# Reaction-induced pressure change in a free-molecular pore

A precursor that deposits a solid inside a closed pore must enter through the mouth, and its gaseous product must leave by the same route. We derive the difference in total pressure that these opposing fluxes establish when molecules collide with the walls but not with one another.

## Premises and notation

The pore is a circular cylinder of diameter $d$, open to a reservoir at $z=0$ and closed at $z=L$. On its walls a precursor A reacts according to

$$
\mathrm{A(g)}\longrightarrow \text{solid}+\nu\,\mathrm{B(g)},\qquad \nu>0 .
$$

Species $i$ has molecular mass $M_i$, number density $n_i$ and partial pressure $p_i=n_ik_BT$, where $k_B$ is Boltzmann's constant. The total pressure $p$ is the sum of the partial pressures. The axial flux $N_i$ counts molecules per unit time and unit area of cross-section, and is positive toward the closed end. The premises are as follows.

1. **Steady, isothermal state.** The walls and the reservoir are at one temperature $T$, the gases are ideal, and the shape of the pore is held fixed.
2. **Free-molecular flight.** Molecules travel in straight lines from wall to wall without colliding with one another.
3. **Diffuse emission.** Molecules leaving a wall element, whether re-emitted or newly formed, have the velocity distribution of molecules effusing from an equilibrium gas at $T$. The same holds for molecules entering from the reservoir.
4. **Local stoichiometry.** The walls are impermeable. Each molecule of A consumed releases $\nu$ molecules of B at the same place, and B is not consumed. Any further gas is inert.
5. **Slow axial variation.** The pore is long, $L\gg d$, and the flux emitted by the wall changes little over a distance $d$. At each cross-section we represent this flux by the constant and linear terms of its Taylor series along an unbounded tube, and we apply the resulting flux law throughout $0\le z\le L$.

Premise 5 defines the Knudsen diffusion approximation. No rate law for the surface reaction is assumed at this stage.

## The Knudsen flux

Let the intensity $I_i$ be the number of molecules crossing unit area normal to their direction of flight, per unit time and unit solid angle. By premise 2 it is constant along a line of flight. By premise 3 a wall element emits the same intensity in every direction. The cosine of the angle to the wall normal integrates to $\pi$ over a hemisphere, so an element emitting $J_i$ molecules per unit area and time has $I_i=J_i/\pi$.

Premise 3 also gives the molecules moving in any one direction a Maxwell distribution of speeds, with mean

$$
\bar v_i=\frac{\int_0^\infty v^3e^{-M_iv^2/2k_BT}\,dv}{\int_0^\infty v^2e^{-M_iv^2/2k_BT}\,dv}
=\sqrt{\frac{8k_BT}{\pi M_i}} . \tag{1}
$$

The molecules in a solid angle $d\Omega$ therefore contribute $I_i\,d\Omega/\bar v_i$ to the density. With $\theta$ the angle between the flight direction and the $+z$ axis,

$$
n_i=\frac{1}{\bar v_i}\int I_i\,d\Omega,\qquad
N_i=\left\langle\int I_i\cos\theta\,d\Omega\right\rangle , \tag{2}
$$

where the angle brackets denote an average over the cross-section.

Consider a molecule that crosses the plane $z$ after covering a distance $\ell$, measured perpendicular to the axis, since it left the wall. It started at the axial position $z-\ell\cot\theta$. By premise 5 the intensity in its direction is

$$
I_i=\frac1\pi\left[J_i(z)-\ell\cot\theta\,\frac{dJ_i}{dz}\right]. \tag{3}
$$

The distance $\ell$ depends on the position in the cross-section and on the azimuth of the flight, but not on $\theta$. To average it, fix the azimuth and divide the cross-section, of radius $a=d/2$, into chords parallel to the projected flight direction. The chord at distance $y$ from the axis has length $c=2\sqrt{a^2-y^2}$, and $\ell$ runs along it from $0$ to $c$. Hence

$$
\langle\ell\rangle=\frac{1}{\pi a^2}\int_{-a}^{a}\frac{c^2}{2}\,dy
=\frac{1}{\pi a^2}\,\frac{8a^3}{3}=\frac{4d}{3\pi},
$$

which is the same for every azimuth.

Now insert Eq. (3) into Eq. (2). In the density integral the gradient term changes sign under $\theta\to\pi-\theta$ and cancels, leaving

$$
n_i=\frac{4J_i}{\bar v_i}. \tag{4}
$$

In the flux integral the constant term cancels by the same symmetry. The azimuth contributes a factor $2\pi$, and

$$
N_i=-2\langle\ell\rangle\frac{dJ_i}{dz}\int_0^\pi\cos^2\theta\,d\theta
=-\frac{4d}{3}\frac{dJ_i}{dz}.
$$

Eliminating $J_i$ with Eq. (4) and using $p_i=n_ik_BT$ at uniform temperature gives the Knudsen law,

$$
N_i=-\frac{D_i}{k_BT}\frac{dp_i}{dz},\qquad D_i=\frac{d\,\bar v_i}{3}. \tag{5}
$$

Each species thus responds to its own partial-pressure gradient, with no term that couples it to the others. Diameter and temperature cancel from the ratio of two diffusion coefficients:

$$
\frac{D_A}{D_B}=\sqrt{\frac{M_B}{M_A}}. \tag{6}
$$

## The constraint imposed by the closed end

Let $r(z)\ge0$ be the number of reaction events per unit area and time on the side wall, and $r_L\ge0$ the corresponding rate on the end wall. A slice of thickness $dz$ has side-wall area $\pi d\,dz$ and cross-section $\pi d^2/4$. Its steady balances are, by premise 4,

$$
\frac{dN_A}{dz}=-\frac4d\,r,\qquad \frac{dN_B}{dz}=\frac4d\,\nu r. \tag{7}
$$

Adding $\nu$ times the first equation to the second shows that $\nu N_A+N_B$ is independent of $z$. The end wall absorbs A and returns B toward the mouth, so $N_A(L)=r_L$ and $N_B(L)=-\nu r_L$. The constant is therefore zero, and at every cross-section

$$
N_B=-\nu N_A. \tag{8}
$$

An inert gas has no source on either wall. Its flux vanishes, and by Eq. (5) its partial pressure is uniform.

## The pressure relation

Substituting Eq. (5) into Eq. (8) gives $D_B\,dp_B/dz=-\nu D_A\,dp_A/dz$. With Eq. (6) this becomes

$$
\frac{dp_B}{dz}=-\gamma\,\frac{dp_A}{dz},\qquad
\gamma\equiv\nu\sqrt{\frac{M_B}{M_A}}. \tag{9}
$$

Since $\gamma$ is a constant, integration from the mouth to depth $z$ yields

$$
p_B(z)-p_B(0)=\gamma\,[p_A(0)-p_A(z)]. \tag{10}
$$

The change in total pressure is the sum of this change and $p_A(z)-p_A(0)$, because inert gases contribute nothing to it. The result is

$$
\boxed{\,p(z)-p(0)=\left[\nu\sqrt{\frac{M_B}{M_A}}-1\right][p_A(0)-p_A(z)]\,} \tag{11}
$$

The first factor is fixed by the stoichiometry and the masses. The kinetics, the temperature and the pore dimensions enter through the second factor, the depletion of the precursor.

## Sign and size of the change

Integrating the first of Eqs. (7) from $z$ to the closed end gives

$$
N_A(z)=r_L+\frac4d\int_z^L r(z')\,dz'\ge0 .
$$

By Eq. (5), $p_A$ cannot increase with depth. Wherever the precursor is depleted, $p(z)-p(0)$ therefore has the sign of $\gamma-1$. The total pressure rises into the pore for $\gamma>1$, is uniform for $\gamma=1$, and falls for $\gamma<1$. Because $p_A(z)\ge0$, the change is bounded:

$$
|p(z)-p(0)|\le|\gamma-1|\,p_A(0). \tag{12}
$$

The reaction increases the number of gas molecules when $\nu>1$. It does so while lowering the pressure when

$$
1<\nu<\sqrt{\frac{M_A}{M_B}}. \tag{13}
$$

In this range B carries $\nu$ times the flux of A, but its diffusion coefficient is more than $\nu$ times as large. It therefore needs a smaller pressure gradient to leave than A needs to enter, and its accumulation does not make up for the loss of A.

Conservation of mass gives the criterion another form. If each event deposits a mass $M_s$, then $M_A=\nu M_B+M_s$, and $\gamma<1$ is equivalent to $M_s>\nu(\nu-1)M_B$.

In the range (13) the net molecular flux, $N_A+N_B=(1-\nu)N_A$, points toward the mouth, where the total pressure is higher. The net mass flux, $M_AN_A+M_BN_B=M_sN_A$, points inward. The pressure gradient follows a third weighting of the two fluxes. Using $k_BT=\pi M_i\bar v_i^2/8$ in Eq. (5) and summing over species gives

$$
-\frac{dp}{dz}=\frac{3\pi}{8d}\left(M_A\bar v_AN_A+M_B\bar v_BN_B\right)
=\frac{3\pi}{8d}\,M_A\bar v_A\,(1-\gamma)\,N_A .
$$

Each flux is weighted by the mean magnitude of the molecular momentum, $M_i\bar v_i\propto\sqrt{M_i}$, so a smaller flux of heavy molecules can outweigh a larger flux of light ones.

## Removing the diffusion approximation

Equation (11) also follows from premises 1–4 without premise 5. Form the combined intensity $H=I_A+I_B/\nu$. A reaction event removes one A and adds $\nu$ molecules of B, so every wall element emits as much of this combination as it receives. Since emission is diffuse, the value of $H$ leaving a wall point is the cosine-weighted average of the values arriving there. The reservoir supplies a single value $H_0$ in all inward directions.

Let $\delta$ be the difference between the value leaving a wall point and $H_0$. Directions that come from the mouth contribute zero to the average that determines $\delta$. In a cylinder of finite length every wall point sees the mouth with a weight of at least some $w>0$. It follows that $\max|\delta|\le(1-w)\max|\delta|$, and hence $\delta=0$.

Thus $H=H_0$ at every point and in every direction. The first of Eqs. (2) gives $n_A\bar v_A+n_B\bar v_B/\nu=4\pi H_0$, and multiplication by $\nu k_BT/\bar v_B$ shows that

$$
\gamma p_A+p_B=\text{constant}
$$

throughout the pore. The same argument applied to the intensity of an inert gas makes its pressure uniform. Averaging over cross-sections recovers Eqs. (10) and (11), now for any aspect ratio and any reaction probability.

## Depletion for a first-order reaction

To evaluate the depletion we return to premise 5 and let A react with a constant probability $s\ll1$ per impact, on both the side and end walls. The gradient term of Eq. (3) cancels from the flux arriving at the side wall, which therefore equals $n_A\bar v_A/4$ by Eq. (4). We use the same impact rate at the end wall, so that $r=s\,n_A\bar v_A/4$ on both. Equations (5) and (7), with $N_A(L)=r_L$, become

$$
\frac{d^2p_A}{dz^2}=\frac{3s}{d^2}\,p_A,\qquad
-\left.\frac{dp_A}{dz}\right|_{L}=\frac{3s}{4d}\,p_A(L).
$$

Define the decay length $\Lambda=d/\sqrt{3s}$ and the numbers $\phi=L/\Lambda$ and $\beta=\sqrt{3s}/4$. The solution is a combination of $\cosh[(L-z)/\Lambda]$ and $\sinh[(L-z)/\Lambda]$, and the end condition fixes the ratio of the second coefficient to the first as $\beta$. Normalising at the mouth gives

$$
\frac{p_A(z)}{p_A(0)}=\frac{\cosh[\phi(1-z/L)]+\beta\sinh[\phi(1-z/L)]}{\cosh\phi+\beta\sinh\phi}. \tag{14}
$$

## Numerical illustration: diborane

Take the reaction $\mathrm{B_2H_6}\to2\,\mathrm{B(s)}+3\,\mathrm{H_2}$ in a pore of diameter 100 nm at 700 K. Here B(s) is solid boron, the subscript $A$ denotes diborane, the subscript $B$ denotes hydrogen, and $\nu=3$. The molecular masses are 27.67 amu and 2.016 amu.

Equations (1) and (5) give $D_A$ = 0.244 cm²/s and $D_B$ = 0.904 cm²/s. Their ratio, 3.70, exceeds 3, so condition (13) is met. The coefficients are $\gamma$ = 0.810 and $\gamma-1$ = −0.190.

For the model pore we assume a length of 5000 nm, a reaction probability $s$ = 0.001, and pressures at $z=0$ of 50 Pa of diborane and 50 Pa of hydrogen, with no inert gas. The pressures computed below belong to this model. Its decay length is 18.3 pore diameters, which gives the slow variation required by premise 5, and $\phi$ = 2.74, $\beta$ = 0.0137.

To check premise 2, treat both gases as hard spheres with an assumed common diameter $\sigma$ = 0.5 nm. The mean free path in a Maxwellian mixture obeys $\lambda_i^{-1}=\pi\sigma^2\sum_j n_j\sqrt{1+M_i/M_j}$. Since $p\le p(0)$ and no mass ratio exceeds $M_A/M_B$,

$$
\lambda_i\ge\frac{k_BT}{\pi\sigma^2\,p(0)\sqrt{1+M_A/M_B}} .
$$

This lower bound is 321 pore diameters. Equations (14), (10) and (11) then give the following profiles.

| $z/L$ | $p_A$ (Pa) | $p_B$ (Pa) | $p$ (Pa) |
|---|---|---|---|
| 0 | 50.0 | 50.0 | 100.0 |
| 1/4 | 25.5 | 69.8 | 95.3 |
| 1/2 | 13.5 | 79.6 | 93.0 |
| 3/4 | 8.0 | 84.0 | 92.0 |
| 1 | 6.4 | 85.3 | 91.7 |

Between the mouth and the closed end the diborane pressure drops by 43.6 Pa, while the hydrogen pressure rises by 35.3 Pa. Although each reaction event replaces one gas molecule by three, the total pressure at the closed end is lower than at the mouth by 8.3 Pa, within the bound of 9.5 Pa set by Eq. (12).

The hydrogen pressure climbs with depth but makes up only the fraction $\gamma$ = 0.810 of the diborane lost, so the total pressure sinks below its value at the mouth. The curves are Eqs. (14), (10) and (11) for the model pore, with $\phi$ = 2.74 and $\beta$ = 0.0137. The horizontal lines mark $p(0)$ = 100.0 Pa and the lower bound of 90.5 Pa, which the total pressure would reach only if the diborane were fully consumed.

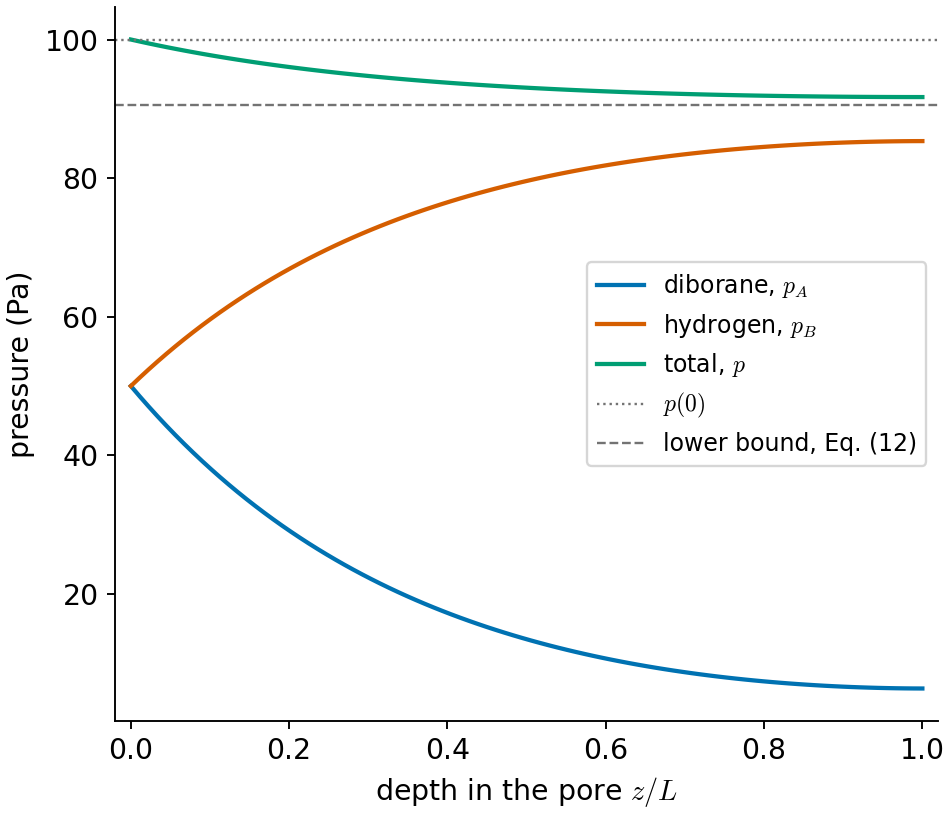

